## How different may the protection levels of two blended resins be?

I blend two poly(hydroxystyrene) resins that have equally long chains and differ only in the fraction $x$ of protected units. For four pairs, each mixed in equal volumes and each a single phase at the same temperature, I have the composition structure factor $S(0)$, extrapolated to zero wavevector and normalised per repeat unit (dimensionless). The values are made up for this exercise and rounded as data would be:

| $\Delta=\lvert x_1-x_2\rvert$ | $y=1/S(0)$ |
|---|---|
| 0.10 | 0.0642 |
| 0.20 | 0.0541 |
| 0.30 | 0.0399 |
| 0.40 | 0.0185 |

Each $y$ has an independent Gaussian standard error $\sigma=$ 0.0005; the errors in $\Delta$ are taken as zero. What are the chain length $N$ and the interaction parameter $\chi$ between protected and unprotected units? And can I mix a resin at 10 % protection with one at 60 %, in equal volumes?

---

## Answer

Plot $y$ against $\Delta^2$. The intercept gives $N$, the slope gives $\chi$, and the line reaches zero at the square of the largest difference that mixes in all proportions.

### The model

I use Flory–Huggins theory with these premises: both kinds of unit fill one lattice site each, the blend is incompressible, contacts are random, and all chains of one resin have the same composition. Energies are in units of $k_BT$ per site, and $\chi>0$.

Let $\phi$ be the volume fraction of resin 1. The blend has a protected fraction $\bar x=\phi x_1+(1-\phi)x_2$ and an interaction energy $\chi\bar x(1-\bar x)$. Subtracting the energies of the separate resins leaves

$$\chi\left[\phi x_1^2+(1-\phi)x_2^2-\bar x^2\right]=\chi\Delta^2\,\phi(1-\phi).$$

So the resins interact through $\chi_{\rm eff}=\chi\Delta^2$, and the free energy of mixing is

$$f=\frac{\phi\ln\phi+(1-\phi)\ln(1-\phi)}{N}+\chi\Delta^2\phi(1-\phi),$$

$$f''=\frac{1}{N\phi(1-\phi)}-2\chi\Delta^2 .$$

In a region of $M$ sites, small fluctuations have probability proportional to $\exp[-Mf''(\delta\phi)^2/2]$. Their variance is $1/(Mf'')$, and $S(0)$ is $M$ times this variance, so $1/S(0)=f''$. At $\phi=1/2$,

$$y=a-b\Delta^2,\qquad a=\frac4N,\qquad b=2\chi .$$

The resins mix in all proportions if and only if $f''\ge0$ for every $\phi$. Since $1/[\phi(1-\phi)]$ is smallest at $\phi=1/2$, where it equals 4, the condition is

$$\Delta\le\Delta_c=\sqrt{\frac{2}{N\chi}}=\sqrt{\frac ab}.$$

### The fit

Write $t_i=\Delta_i^2$, with means $\bar t,\bar y$ and $Q=\sum_i(t_i-\bar t)^2$. Equal errors call for unweighted least squares:

$$b=-\frac{\sum_i(t_i-\bar t)\,y_i}{Q},\qquad a=\bar y+b\bar t .$$

This gives $a=$ 0.0668 and $b=$ 0.302.

The squared residuals, divided by $\sigma^2$, sum to 2.5. With four points and two fitted parameters, a sum at least this large has probability $e^{-\text{sum}/2}=$ 0.28, so the data give no strong reason to reject the line.

The four data points lie close to the fitted line, which reaches zero at $\Delta_c^2=$ 0.221 and is already negative at $\Delta^2=$ 0.25, the value for your planned pair. Plotted is $y$ against $\Delta^2$ for blends of equal volumes at the common temperature of the data, with the line extended beyond the last point.

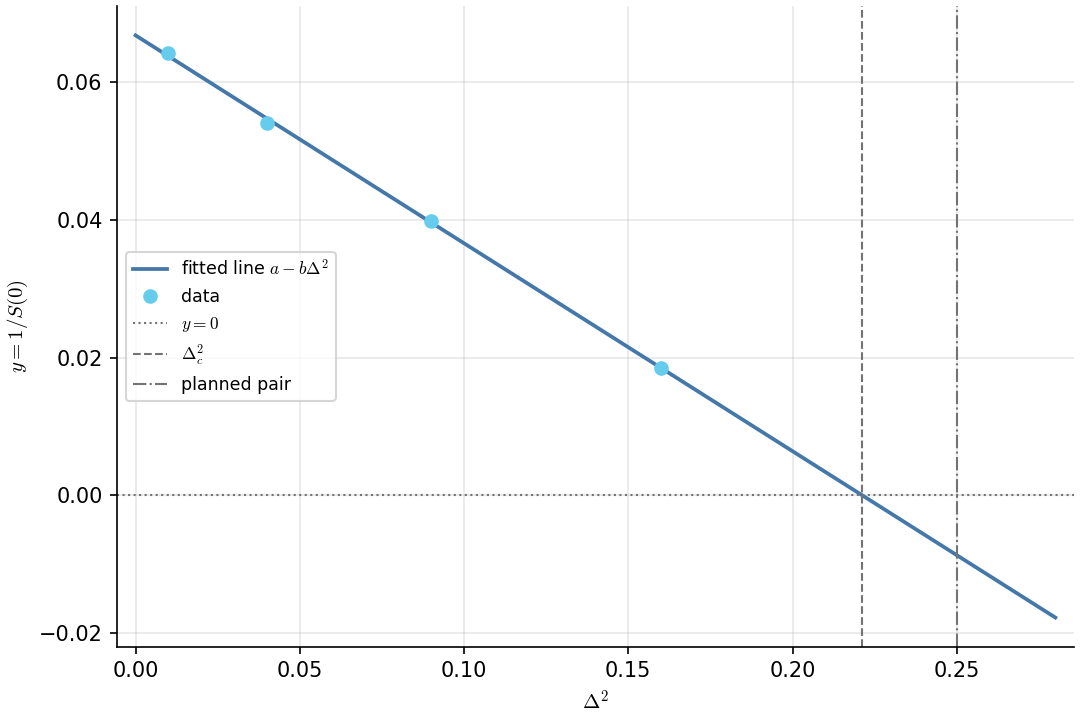

### How the errors carry through

The estimates $\bar y$ and $b$ are uncorrelated because $\sum_i(t_i-\bar t)=0$. Hence

$$\sigma_b^2=\frac{\sigma^2}{Q},\qquad \sigma_a^2=\sigma^2\left(\frac14+\frac{\bar t^{\,2}}{Q}\right),\qquad \operatorname{cov}(a,b)=\frac{\sigma^2\bar t}{Q}.$$

To first order in the errors, $\sigma_N=4\sigma_a/a^2$; exactly, $\sigma_\chi=\sigma_b/2$. The covariance is positive, while $N$ falls with $a$ and $\chi$ rises with $b$. The errors of $N$ and $\chi$ are therefore anticorrelated, and must not be combined as independent ones in $\Delta_c$.

Instead, write $\Delta_c^2=\bar t+\bar y/b$, which contains the uncorrelated pair. First-order propagation gives

$$\sigma_{\Delta_c}=\frac{\sigma}{2b\Delta_c}\sqrt{\frac14+\frac{(\Delta_c^2-\bar t)^2}{Q}} .$$

The results are:

| Quantity | Estimate | Standard error |
|---|---|---|
| $N$ | 59.9 | 0.4 |
| $\chi$ | 0.151 | 0.002 |
| $\Delta_c$ | 0.470 | 0.002 |

A shared calibration error behaves differently. If every $y$ is multiplied by $1+\epsilon$, then $a$ and $b$ are too. The inferred $N$ is divided by $1+\epsilon$ and $\chi$ is multiplied by it, but $\Delta_c$ doesn't change. **The mixing limit needs no absolute intensity scale.**

### Your planned blend

Your pair has $\Delta=$ 0.50, above $\Delta_c$. The fitted line predicts $f''=a-b\Delta^2=$ -0.0087 at equal volumes, with standard error

$$\sigma\sqrt{\frac14+\frac{(\Delta^2-\bar t)^2}{Q}}=$$

0.0008. The curvature is more than ten standard errors below zero. Within the model, the uniform blend is therefore unstable: splitting into regions slightly richer and poorer in resin 1 lowers its free energy. **Don't expect this pair to mix in equal volumes; bring the protection levels closer than $\Delta_c$.**